\section*{Island density in the first stage of film growth: the Venables scaling law}

Atoms deposited on a crystal surface wander until they meet one another and form islands, or join islands that already exist. The number of islands per area sets how far apart the grains of a film start. This tutorial derives how that number depends on dose, deposition rate and temperature, and then evaluates it for a model of silver on Pt(111) at low temperature.

\subsection*{1. Quantities and premises}

All densities are counted per adsorption site, so they are pure numbers. One monolayer means one atom per site.

\begin{itemize}
\item $F$ is the deposition rate in monolayers per second, $t$ the time, and $\theta=Ft$ the dose.
\item $n_1$ is the density of single adatoms, and $n_j$ that of clusters of $j$ atoms.
\item $i$ is the critical size. Clusters of up to $i$ atoms can dissolve; clusters of $i+1$ or more atoms are called islands and keep their atoms.
\item $N$ is the density of islands, all sizes together.
\item $E_j$ is the energy needed to separate a cluster of $j$ atoms into $j$ isolated adatoms, so $E_1=0$.
\item $D$ is the adatom diffusion coefficient in site areas per second.
\end{itemize}

The derivation uses these premises:

\begin{enumerate}
\item The flux and the temperature are constant. No atom desorbs (complete condensation) or enters the substrate.
\item The surface is uniform, without preferred nucleation sites. Single adatoms move; clusters and islands stay in place.
\item The dose is small, $\theta\ll1$. Landing on top of islands and merging of islands are neglected.
\item Clusters of up to $i$ atoms are dilute and in equilibrium with the adatoms.
\item Capture numbers, defined below, depend neither on dose nor on temperature.
\end{enumerate}

\subsection*{2. The diffusion coefficient}

Let the sites form a triangular lattice with spacing $a$, and let an adatom make uncorrelated hops of length $a$ at the total rate
\begin{equation}
\Gamma=\nu_0\,e^{-E_d/k_BT},
\end{equation}
where $E_d$ is the diffusion barrier and $\nu_0$ a temperature-independent attempt frequency. For uncorrelated hops the squared displacements add, so $\langle r^2\rangle=\Gamma a^2t$. In two dimensions $\langle r^2\rangle=4D_{\rm phys}t$, hence $D_{\rm phys}=\Gamma a^2/4$. The area of one site is $\Omega=\sqrt3\,a^2/2$. Dividing by it gives the coefficient in site areas per second:
\begin{equation}
D=\frac{D_{\rm phys}}{\Omega}=\frac{\nu_0}{2\sqrt3}\,e^{-E_d/k_BT}.
\label{eq:D}
\end{equation}

\subsection*{3. How many critical clusters are there?}

The density of critical clusters follows from equilibrium statistics. Measure energies from the state in which all atoms are isolated adatoms. A cluster of $j$ atoms then has energy $-E_j$. Let $C_j$ be the number of ways to place its lowest-energy shape per site, counting orientations, and keep that shape alone. Assume also that each atom contributes the same vibrational factor in a cluster as in isolation. The product of these factors then depends on the total number of atoms, which does not change when clusters form, so it can be dropped.

The statistical weight of one cluster per site is therefore
\begin{equation}
q_j=C_j\,e^{E_j/k_BT},\qquad q_1=1 .
\end{equation}
For $M$ sites holding $M n_j$ independent clusters of each size, the partition function is
\begin{equation}
Z=\prod_j\frac{(Mq_j)^{Mn_j}}{(Mn_j)!}.
\end{equation}
The factorials appear because clusters of one kind are interchangeable. With Stirling's formula for large $Mn_j$, the free energy per site, divided by $k_BT$, is
\begin{equation}
\Phi=\sum_j n_j\left[\ln\frac{n_j}{q_j}-1\right].
\end{equation}

Now let a small density $y$ of $j$-clusters form. This changes $n_j$ to $n_j+y$ and $n_1$ to $n_1-jy$. At equilibrium the free energy is stationary under this change:
\begin{equation}
\left.\frac{d\Phi}{dy}\right|_{y=0}=\ln\frac{n_j}{q_j}-j\ln n_1=0 .
\end{equation}
Solving for $n_j$ and setting $j=i$ gives the Walton relation,
\begin{equation}
n_i=C_i\,n_1^{\,i}\,e^{E_i/k_BT}.
\label{eq:walton}
\end{equation}
For $i=1$ it reduces to $n_1=n_1$, with $C_1=1$ and $E_1=0$.

\subsection*{4. The nucleation rate}

An island is born when a critical cluster captures one more adatom. The capture rate of an immobile object is proportional to the diffusion coefficient and to the adatom density around it. The factor of proportionality is the capture number, a pure number. With $\sigma_i$ for a critical cluster,
\begin{equation}
\frac{dN}{dt}=\sigma_iD\,n_1n_i .
\label{eq:nuc}
\end{equation}

The case $i=1$ needs a check, because both partners move. Their relative diffusion coefficient is $2D$, which doubles the encounter rate. Counting each pair once brings a factor $1/2$. The two factors cancel, and the rate is $\sigma_1Dn_1^2$, as equation \eqref{eq:nuc} states.

Inserting the Walton relation gives
\begin{equation}
\frac{dN}{dt}=\sigma_iC_i\,D\,n_1^{\,i+1}e^{E_i/k_BT}.
\label{eq:nuc2}
\end{equation}

\subsection*{5. The adatom density}

Let $m=\sum_{j\le i}j\,n_j$ be the density of atoms that are not yet in islands. Atoms arrive at the rate $F$. They leave this population when existing islands capture them, with mean capture number $\sigma$, or when a new island takes $i+1$ of them:
\begin{equation}
\frac{dm}{dt}=F-\sigma Dn_1N-(i+1)\frac{dN}{dt}.
\label{eq:balance}
\end{equation}
Suppose that capture by existing islands balances the flux. Then
\begin{equation}
n_1=\frac{F}{\sigma DN}.
\label{eq:steady}
\end{equation}
The two neglected terms are checked in Section 7, once $N$ is known.

\subsection*{6. Integration and the scaling law}

Put equation \eqref{eq:steady} into equation \eqref{eq:nuc2} and use $d\theta=F\,dt$:
\begin{equation}
\frac{dN}{d\theta}=\sigma_iC_i\,e^{E_i/k_BT}\,\frac DF\left(\frac{F}{\sigma DN}\right)^{i+1}
=\frac{\sigma_iC_i}{\sigma^{i+1}}\,e^{E_i/k_BT}\left(\frac FD\right)^{i}\frac1{N^{i+1}} .
\end{equation}
Multiply by $N^{i+1}$. The left side becomes $N^{i+1}dN/d\theta$, and everything on the right is independent of $\theta$. Integrating from $N=0$ at $\theta=0$ yields
\begin{equation}
\frac{N^{i+2}}{i+2}=\frac{\sigma_iC_i}{\sigma^{i+1}}\,e^{E_i/k_BT}\left(\frac FD\right)^{i}\theta .
\end{equation}
Taking the root gives the Venables scaling law with its prefactor:
\begin{equation}
N=\left[\frac{(i+2)\,\sigma_iC_i}{\sigma^{i+1}}\right]^{\frac1{i+2}}
\theta^{\frac1{i+2}}\left(\frac FD\right)^{\frac i{i+2}}
\exp\!\left[\frac{E_i}{(i+2)k_BT}\right].
\label{eq:venables}
\end{equation}

\paragraph{Temperature.} The coefficient $D$ also depends on temperature. By equation \eqref{eq:D}, $D^{-i/(i+2)}$ contributes $iE_d/[(i+2)k_BT]$ to $\ln N$. At fixed $F$ and $\theta$ the total slope is
\begin{equation}
E_N\equiv\frac{\partial\ln N}{\partial(1/k_BT)}=\frac{iE_d+E_i}{i+2}.
\label{eq:EN}
\end{equation}
With this sign convention a positive $E_N$ means that heating lowers the island density.

\paragraph{Exponents.} For the first three critical sizes the law reads:

\begin{center}
\begin{tabular}{cccc}
$i$ & power of $\theta$ & power of $F$ at fixed $\theta$ & $E_N$\\ \hline
1 & $1/3$ & $1/3$ & $E_d/3$\\
2 & $1/4$ & $1/2$ & $(2E_d+E_2)/4$\\
3 & $1/5$ & $3/5$ & $(3E_d+E_3)/5$
\end{tabular}
\end{center}

The flux exponent refers to a fixed dose. If deposition time is held fixed instead, $\theta=Ft$ also rises with $F$, and the exponent becomes $(i+1)/(i+2)$. A series of deposition runs must therefore state which of the two was held constant before a critical size is read from it.

\paragraph{Trading rate against temperature.} At fixed dose, equation \eqref{eq:venables} keeps $N$ constant if $F^i$ varies as $D^ie^{-E_i/k_BT}$. This means
\begin{equation}
F\propto\exp\!\left[-\frac{E_d+E_i/i}{k_BT}\right].
\end{equation}
A faster deposition can thus be compensated by a higher temperature, as long as $i$ stays the same.

\subsection*{7. Checking the steady state}

The solution itself tells when the two dropped terms of equation \eqref{eq:balance} are small.

\paragraph{Atoms used for nucleation.} Since $N\propto\theta^{1/(i+2)}$, we have $dN/d\theta=N/[(i+2)\theta]$. The share of the flux consumed by new islands is
\begin{equation}
\frac{i+1}{F}\frac{dN}{dt}=\frac{i+1}{i+2}\,\frac N\theta .
\label{eq:share}
\end{equation}

\paragraph{Change of the mobile population.} Equation \eqref{eq:steady} gives $n_1\propto\theta^{-1/(i+2)}$, so the Walton relation gives $n_j\propto\theta^{-j/(i+2)}$. Differentiating $m$ term by term,
\begin{equation}
\frac1F\left|\frac{dm}{dt}\right|=\sum_{j\le i}\frac{j}{i+2}\,\frac{j\,n_j}{\theta}\le\frac{i}{i+2}\,\frac m\theta .
\end{equation}

The steady state is therefore consistent when $N\ll\theta$ and $m\ll\theta$. In words: islands contain many atoms on average, and most deposited atoms are already in islands.

\subsection*{8. Why low temperature favours $i=1$}

A critical size of one requires that a pair captures a third atom before it breaks up. The break-up rate $k_b$ follows from detailed balance. On a triangular lattice each site has six neighbours and each pair is shared by two sites, so $C_2=3$. In equilibrium, pairs form as fast as they break:
\begin{equation}
\sigma_1Dn_1^2=k_b\,n_2=k_b\cdot3\,n_1^2e^{E_2/k_BT}
\quad\Rightarrow\quad
k_b=\frac{\sigma_1D}{3}\,e^{-E_2/k_BT}.
\end{equation}
The rate $k_b$ belongs to the pair and is kept when pairs are out of equilibrium. Assume that a pair has the same capture number $\sigma_1$ as a single adatom. It then grows at the rate $\sigma_1Dn_1$, and the ratio of break-up to growth is
\begin{equation}
r=\frac{e^{-E_2/k_BT}}{3n_1}.
\label{eq:r}
\end{equation}
The choice $i=1$ is consistent when $r\ll1$. With $i=1$, equations \eqref{eq:steady} and \eqref{eq:venables} give $n_1\propto D^{-2/3}$ at fixed $F$ and $\theta$. Hence $r\propto\exp[-(E_2+2E_d/3)/k_BT]$. For positive energies this ratio falls on cooling.

\subsection*{9. Numerical illustration: a model of Ag on Pt(111)}

Take deposition at 100 K, a rate of 0.001 monolayers per second and a dose of 0.05 monolayers. The surface is represented by the triangular lattice of Section 2. The following parameters are assumed:

\begin{itemize}
\item diffusion barrier $E_d=$ 0.17 eV and attempt frequency $\nu_0=$ 10¹³ s$^{-1}$;
\item pair binding energy $E_2=$ 0.15 eV;
\item capture numbers $\sigma_1=$ 3 and $\sigma=$ 6;
\item site spacing $a=$ 0.28 nm.
\end{itemize}

The results below belong to this model.

\paragraph{Island density.} Equation \eqref{eq:D} gives $D=$ 7810 site areas per second. With $i=1$, equation \eqref{eq:venables} becomes
\begin{equation}
N=\left(\frac{3\sigma_1}{\sigma^2}\,\frac FD\,\theta\right)^{1/3}.
\label{eq:i1}
\end{equation}
It yields one island per 855 sites. With the site area $\Omega$, this is one island per 58.1 nm$^2$. The square root of that area, a measure of island spacing, is 7.62 nm. Atoms not in islands have density $n_1$, so an island contains on average $(\theta-n_1)/N=$ 43 atoms.

\paragraph{Consistency.} By equation \eqref{eq:share}, nucleation consumes 1.6\% of the flux. The adatom density is 0.036\% of the dose. The break-up ratio of equation \eqref{eq:r} is $r=$ 0.050\%. All three are below one tenth, so the steady state and $i=1$ are consistent here.

\paragraph{Start of deposition.} Equation \eqref{eq:steady} diverges as $N\to0$, so it cannot describe the first moments. Mass conservation requires $n_1\le\theta$. Let $\theta_*$ be the dose at which the steady-state density from equations \eqref{eq:steady} and \eqref{eq:i1} equals $\theta$:
\begin{equation}
\theta_*=\frac{(F/D)^{1/2}}{(3\sigma_1\sigma)^{1/4}} .
\end{equation}
Up to this dose, $dN/d\theta=\sigma_1(D/F)n_1^2\le\sigma_1(D/F)\theta^2$. Integration gives $N(\theta_*)\le\sigma_1D\theta_*^3/(3F)$, which is $1/9$ of the value from equation \eqref{eq:i1} at $\theta_*$. If the steady state is used from $\theta_*$ onward, $N^3$ at the final dose lies between $1-\theta_*/\theta$ and $1$ times the cube of equation \eqref{eq:i1}. Here $\theta_*/\theta$ is 0.26\%, so the start-up lowers the computed $N$ by less than one percent.

\paragraph{Effect of temperature.} Raising the temperature to 110 K at the same rate and dose multiplies $N$ by 0.550. The break-up ratio is then 0.81\%, still below one tenth. The slope of $\ln N$ against $1/k_BT$ between the two temperatures is
\begin{equation}
E_N=\frac{\ln(N_a/N_b)}{1/k_BT_a-1/k_BT_b},
\end{equation}
where $a$ and $b$ label the lower and the higher temperature. Its value is 56.7 meV, which is $E_d/3$, as equation \eqref{eq:EN} requires for $i=1$. Multiplying such a slope by three recovers the diffusion barrier of the model.

Temperature is varied in the plot of the three consistency ratios for $i=1$, with the rate fixed at 0.001 monolayers per second and the dose at 0.05 monolayers. Cooling raises the share of the flux used for nucleation and the share of adatoms in the dose, while heating raises the break-up ratio $r$ much more steeply. All three stay below one tenth only in a window of temperature, bounded by nucleation on the cold side and by the break-up of pairs on the warm side.

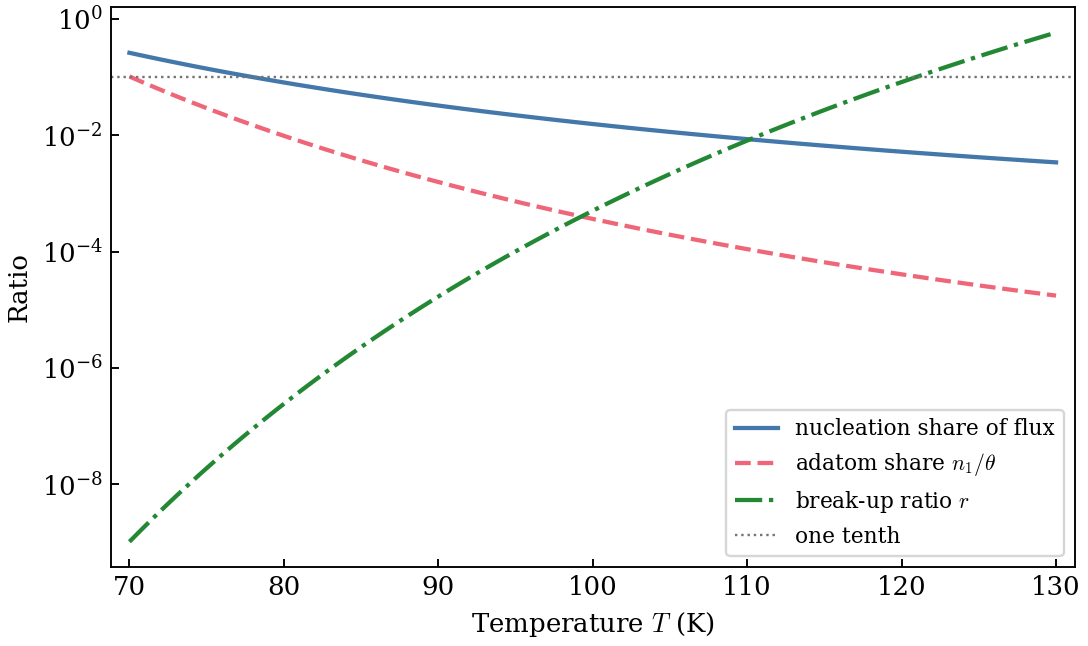

